# Appendix A. Constant transconductance in the Elmore delay of a column line

A pixel source follower of output resistance $1/g_m$, in series with a select resistance $R_s$, drives a column line of total resistance $R_l$ and capacitance $C_l$ from the end remote from the load capacitance $C_L$. The Elmore delay at the load is

$$
T_E=\left(\frac{1}{g_m}+R_s\right)(C_l+C_L)+R_l\left(\frac{C_l}{2}+C_L\right). \tag{A1}
$$

This expression treats the transconductance $g_m$ as a constant. To charge or discharge the line, however, the follower current must leave its bias value, and the transconductance changes with it. We locate the step at which constancy is assumed, derive the correction of first order in the signal, and evaluate it for a model column of a wafer-scale sensor.

## A.1 Model and conventions

The line runs from the pixel at $x=0$ to the load at $x=L$. It has uniform resistance $r=R_l/L$ and capacitance $c=C_l/L$ per unit length, and no inductance or leakage. An ideal sink at $x=L$ draws a constant bias current $I_b$. The select switch is a linear resistor. The follower has no capacitances of its own, and its drain current is a smooth, increasing function $I_D(V_{GS})$ of the gate–source voltage alone, which excludes body effect and output conductance. From here on $g_m$ denotes the slope of this function at $I_D=I_b$.

The gate voltage is prescribed. It steps by $V$ at $t=0$, the circuit having been in its steady state before. Photoelectrons lower the potential of the sense node, so a light signal corresponds to $V<0$. The follower is taken to conduct throughout the transient. We abbreviate

$$
C=C_l+C_L,\qquad R_0=\frac{1}{g_m}+R_s,\qquad \sigma=g_mR_s .
$$

Let $v(x,t)$ and $i(x,t)$ be the departures of voltage and current from the initial steady state, with current counted positive towards the load. The constant voltage drop produced by $I_b$ then cancels from the equations, which read

$$
\frac{\partial v}{\partial x}=-ri,\qquad \frac{\partial i}{\partial x}=-c\,\frac{\partial v}{\partial t},\qquad i(L,t)=C_L\frac{\partial v(L,t)}{\partial t}. \tag{A2}
$$

The follower carries the current $I_b+i_0$, where $i_0(t)=i(0,t)$. This requires an additional gate–source voltage $u(i_0)=V_{GS}(I_b+i_0)-V_{GS}(I_b)$. Kirchhoff's voltage law at the pixel gives

$$
V-v(0,t)=u(i_0)+R_si_0\equiv w(i_0). \tag{A3}
$$

In the final state $i=0$ and $v=V$ along the whole line. We define the delay as the area between the normalised response and its final value,

$$
T=\int_0^\infty\left[1-\frac{v(L,t)}{V}\right]dt . \tag{A4}
$$

For a linear network, integration by parts turns (A4) into the first moment of the impulse response, which is the Elmore delay. The area remains defined when the follower is nonlinear, so one definition serves both cases.

## A.2 Where the assumption enters

The voltage still missing at the load is the sum of the drops across the follower, the switch and the line:

$$
V-v(L,t)=u(i_0)+R_si_0+\int_0^L r\,i(x,t)\,dx . \tag{A5}
$$

The time integrals of the last two terms follow from charge conservation. All capacitance beyond the point $x$ ends up charged by $V$, so the charge that passes this point is

$$
\int_0^\infty i(x,t)\,dt=V\,[\,C_L+c\,(L-x)\,], \tag{A6}
$$

whatever the waveform. In particular, the pixel delivers the charge $CV$. Integrating (A5) over time, inserting (A6) and carrying out the integral over $x$ gives

$$
T=\frac1V\int_0^\infty u(i_0)\,dt+R_sC+R_l\left(\frac{C_l}{2}+C_L\right). \tag{A7}
$$

No linearity of the follower has been used so far. The assumption enters in the remaining integral: if $u=i_0/g_m$, that integral is again fixed by the delivered charge, the first term becomes $C/g_m$, and (A7) reduces to (A1). The switch and line terms are therefore unaffected when the assumption is dropped, and the whole change is

$$
\Delta T\equiv T-T_E=\frac1V\int_0^\infty\left[u(i_0)-\frac{i_0}{g_m}\right]dt . \tag{A8}
$$

The sign follows at once. If $I_D(V_{GS})$ is strictly convex, its inverse is strictly concave, and $u$ lies below its tangent $i_0/g_m$. The integrand is then negative, and $\Delta T$ has the sign opposite to $V$. A falling output is slower than (A1) predicts, and a rising output is faster.

## A.3 The first correction

Inverting the Taylor series of the characteristic about the bias point gives

$$
u(i_0)=\frac{i_0}{g_m}-\kappa\,\frac{i_0^2}{g_mI_b}+O(i_0^3),\qquad \kappa=\frac{I_b}{2g_m^2}\,\frac{d^2I_D}{dV_{GS}^2}. \tag{A9}
$$

The dimensionless curvature is $\kappa=1/4$ for a square-law characteristic and $\kappa=1/2$ for an exponential one.

We expand the current in powers of the step, $i_0=i_{\mathrm{lin}}+O(V^2)$, where $i_{\mathrm{lin}}\propto V$ is the current in the linear network. A finite current cannot charge the line instantaneously, so $v(0,0^+)=0$ and $i_{\mathrm{lin}}(0^+)=V/R_0$. The expansion parameter is the ratio of this initial current to the bias,

$$
\varepsilon=\frac{V}{I_bR_0}.
$$

The integrand of (A8) is already quadratic in the current, so its leading term can be evaluated with $i_{\mathrm{lin}}$. Thus $\Delta T=\Delta T_1+O(\varepsilon^2)$, with

$$
\Delta T_1=-\frac{\kappa}{g_mI_bV}\int_0^\infty i_{\mathrm{lin}}^2\,dt . \tag{A10}
$$

Charge conservation does not determine this integral, but an energy balance constrains it. Multiply (A3) by $i_0$ and integrate over time. The term $Vi_0$ gives $CV^2$. By (A2), the term $v(0,t)\,i_0$ gives the stored energy $CV^2/2$ plus the loss in the line. Hence, for the linear and the nonlinear follower alike,

$$
\int_0^\infty i_0\,w(i_0)\,dt+\int_0^\infty\!\!\int_0^L r\,i^2\,dx\,dt=\frac12CV^2 . \tag{A11}
$$

In the linear network $w=R_0i_0$. Let $\eta$ be the share of the total loss that occurs in $R_0$, so that

$$
\int_0^\infty i_{\mathrm{lin}}^2\,dt=\eta\,\frac{CV^2}{2R_0},\qquad 0<\eta\le1 . \tag{A12}
$$

Substituting into (A10) and using $g_mR_0=1+\sigma$ yields the first correction to the Elmore delay:

$$
\boxed{\;\Delta T_1=-\frac{\kappa\eta}{2(1+\sigma)}\,\frac{CV}{I_b}=-\frac{\kappa\eta}{2}\,\frac{C}{g_m}\,\varepsilon\;} \tag{A13}
$$

Its magnitude is the fraction $\kappa\eta/[2(1+\sigma)]$ of $C\lvert V\rvert/I_b$, the time the bias current would need to move the signal charge by itself. Since $T_E\ge R_0C$ and $\eta\le1$, it also obeys

$$
\frac{\lvert\Delta T_1\rvert}{T_E}\le\frac{\kappa\lvert\varepsilon\rvert}{2(1+\sigma)}, \tag{A14}
$$

with equality for a line without resistance.

## A.4 The share of the loss in the driver

The line resistance enters (A13) through $\eta$. To find it, take the Laplace transform of (A2) with variable $s$, and put $\theta=\sqrt{sR_lC_l}$, $\lambda=C_L/C_l$ and $\xi=1-x/L$. The voltage that satisfies the load condition is proportional to $\cosh\theta\xi+\lambda\theta\sinh\theta\xi$. The impedance of the line seen from the pixel is therefore

$$
Z(s)=\frac{R_l}{\theta}\,\frac{1+\lambda\theta\tanh\theta}{\lambda\theta+\tanh\theta}, \tag{A15}
$$

and the transform of the linear current is $\hat\imath(s)=V/\{s[R_0+Z(s)]\}$. Parseval's theorem, with $\mathrm j^2=-1$, converts (A12) into

$$
\eta=\frac{2R_0}{\pi C}\int_0^\infty\frac{d\omega}{\omega^2\,\lvert R_0+Z(\mathrm j\omega)\rvert^2}. \tag{A16}
$$

A lower bound is available in closed form. As the driving-point impedance of a passive RC network, $Z$ has the Foster expansion $Z=1/(sC)+\sum_kR_k/(1+s\tau_k)$ with positive $R_k$ and $\tau_k$. For real $s>0$ it follows that $Z\le1/(sC)+R_e$, where $R_e=\sum_kR_k$ is the constant term of (A15) at small $s$:

$$
R_e=R_l\,\frac{\tfrac13+\lambda+\lambda^2}{(1+\lambda)^2}. \tag{A17}
$$

The Cauchy–Schwarz inequality, applied to $i_{\mathrm{lin}}$ and $e^{-st}$, gives $\int_0^\infty i_{\mathrm{lin}}^2\,dt\ge2s\,\hat\imath(s)^2$. Choose $s=1/[C(R_0+R_e)]$, for which the bound on $Z$ implies $\lvert\hat\imath\rvert\ge C\lvert V\rvert/2$. Comparison with (A12) then shows that

$$
\frac{R_0}{R_0+R_e}\le\eta\le1 . \tag{A18}
$$

## A.5 Finite steps with a square-law follower

To control the terms beyond first order, we specialise to a square law with overdrive $V_{\mathrm{ov}}=2I_b/g_m$ at the bias point. In terms of $p=u/V_{\mathrm{ov}}$,

$$
i_0=I_b\,p\,(2+p),\qquad w=V_{\mathrm{ov}}\,p\left(1+\sigma+\frac{\sigma p}{2}\right),\qquad u-\frac{i_0}{g_m}=-\frac{V_{\mathrm{ov}}}{2}p^2 . \tag{A19}
$$

Immediately after the step $w=V$, so $p$ starts from

$$
p_*=\frac{2V/V_{\mathrm{ov}}}{1+\sigma+\sqrt{(1+\sigma)^2+2\sigma V/V_{\mathrm{ov}}}} . \tag{A20}
$$

Equations (A2) form a diffusion equation whose load is a passive capacitor and whose driven end is pulled towards $V$. By the maximum principle, $v$ stays between $0$ and $V$, so $p$ stays between $p_*$ and $0$. The premise that the follower conducts throughout is thus met when $p_*>-1$, that is, when $V>-(V_{\mathrm{ov}}+R_sI_b)$.

**A bound for the distributed line.** For a falling step in this range, (A8) and (A19) give $\Delta T=(V_{\mathrm{ov}}/2\lvert V\rvert)\int_0^\infty p^2\,dt$. The product $i_0w$ equals $I_bV_{\mathrm{ov}}p^2$ times two positive factors, both of which are smallest at $p_*$. By (A11), its time integral cannot exceed $CV^2/2$. Combining these facts gives

$$
0<\Delta T\le\Delta T_{\max}=\frac{C\lvert V\rvert}{4I_b\,(2+p_*)\,(1+\sigma+\sigma p_*/2)} . \tag{A21}
$$

This bound includes all orders in the step and holds for any line resistance. It increases with $\lvert V\rvert$, and for small steps it tends to (A13) with $\eta=1$.

**A line without resistance.** For $R_l=0$ the line is a single node with $i_0=C\,dv/dt=-C\,dw/dt$. Substituting $dt=-C\,dw/i_0$ in (A8) gives the correction for this case,

$$
\begin{aligned}
\Delta T^{(0)}&=-\frac{C}{g_m}\frac{V_{\mathrm{ov}}}{V}\int_0^{p_*}\frac{p\,(1+\sigma+\sigma p)}{2+p}\,dp\\
&=-\frac{C}{g_m}\frac{V_{\mathrm{ov}}}{V}\left\{\frac{\sigma p_*^2}{2}+(1-\sigma)\left[p_*-2\ln\left(1+\frac{p_*}{2}\right)\right]\right\}.
\end{aligned} \tag{A22}
$$

Its expansion in the step is

$$
\Delta T^{(0)}=-\frac{C}{g_m}\,\frac{\varepsilon}{8}\left[1-\frac{1+2\sigma}{6(1+\sigma)}\,\varepsilon+O(\varepsilon^2)\right]. \tag{A23}
$$

The leading term, denoted $\Delta T_1^{(0)}$, reproduces (A13) with $\kappa=1/4$ and $\eta=1$. The next term lengthens the delay of a falling step further.

## A.6 Size of the correction in a 150 mm column

Consider a column of length 150 mm. All its electrical parameters are assumed values, and the results are those of this model. The line has a resistance of 100 Ω/mm and a capacitance of 0.2 pF/mm, which includes the unselected pixels, and it ends in a load of 2 pF. The select resistance is 5 kΩ. The follower obeys a square law, with a bias current of 10 µA and an overdrive of 0.4 V.

These values give $R_l$ = 15 kΩ, $C_l$ = 30 pF, $1/g_m$ = 20 kΩ and $\sigma$ = 0.250. The Elmore delay (A1) is 1055 ns, of which the follower and switch contribute 800 ns and the line resistance 255 ns. The follower conducts throughout for falling steps smaller than 450 mV.

Equation (A17) gives $R_e$ = 5.33 kΩ, so that (A18) confines $\eta$ between 0.8242 and 1. Numerical integration of (A16) gives $\eta$ = 0.8298, within one per cent of the lower bound. For this column, (A13) can therefore be evaluated to that accuracy with $\eta$ replaced by $R_0/(R_0+R_e)$.

To first order, the delay grows by 0.266 ns for each millivolt of falling signal. With an assumed conversion gain of 20 µV per electron at the gate, this is 5.31 ps per electron. The table lists the first correction (A13) and the bound (A21) for three falling steps. Its last column compares (A22) with its own leading term, for the same capacitances and $R_l=0$.

| $\lvert V\rvert$ (mV) | $\lvert\varepsilon\rvert$ | $\Delta T_1$ (ns) | $\Delta T_1/T_E$ (%) | $\Delta T_{\max}$ (ns) | $\Delta T^{(0)}/\Delta T_1^{(0)}$ |
|---|---|---|---|---|---|
| 50 | 0.20 | 13.3 | 1.3 | 17.0 | 1.04 |
| 100 | 0.40 | 26.6 | 2.5 | 36.4 | 1.09 |
| 200 | 0.80 | 53.1 | 5.0 | 84.4 | 1.20 |

For the step of 100 mV, the first correction lengthens the delay by 2.5 %, and a rising step of the same size shortens it by the same amount at this order. Without line resistance the figure would be 4.0 %, from (A14). The resistance of the long column lowers the relative correction in two ways: it takes a share of the loss away from the driver, reducing $\eta$, and it adds to $T_E$ a term that does not depend on the signal.

With all orders in the step included, (A21) limits the excess over (A1) to 3.4 % for a falling step of 100 mV and to 8.0 % for one of 200 mV. For every falling step up to 200 mV, the constant-transconductance result thus underestimates the delay of the model column, by less than a tenth of $T_E$.

The bound (A21) is plotted against the size of the falling step, together with the result (A22) for $R_l=0$ and its leading term, all for $C$ = 32 pF, $I_b$ = 10 µA, $V_{\mathrm{ov}}$ = 0.4 V and $\sigma$ = 0.250. The three curves merge for small steps; for larger ones (A22) rises above its leading term but stays below the bound, which reaches $T_E/10$ of the model column only beyond 200 mV. The lowest curve is the first correction (A13) for the model column, with $\eta$ replaced by $R_0/(R_0+R_e)$ = 0.824, and its smaller slope reflects the share of the loss taken by the line.

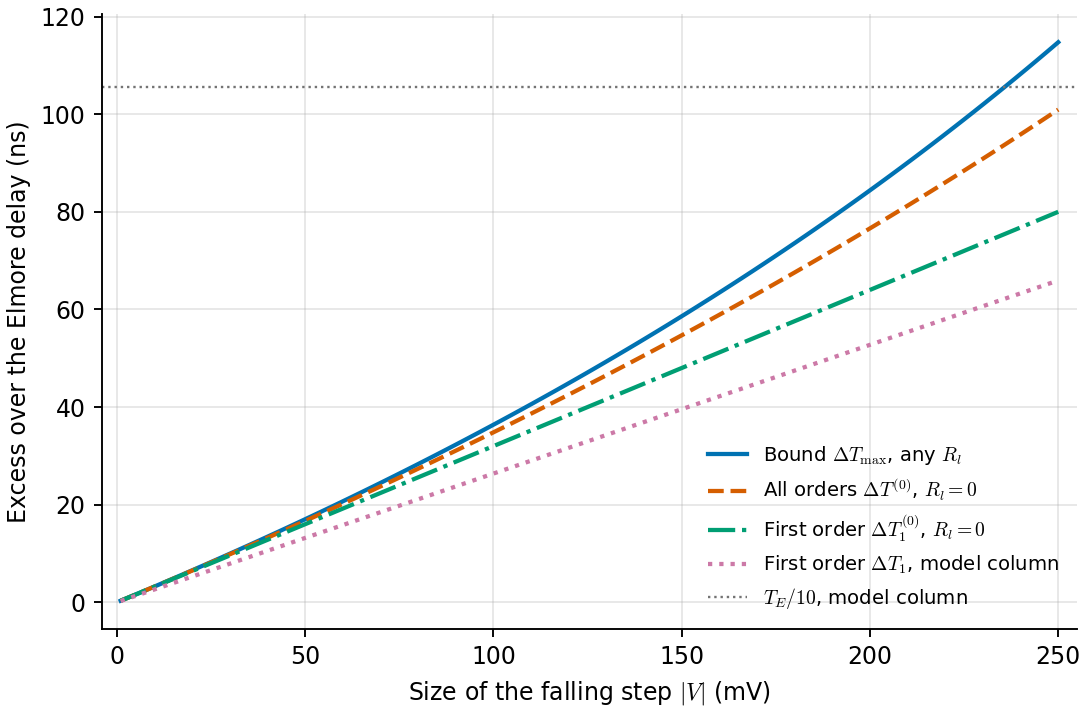

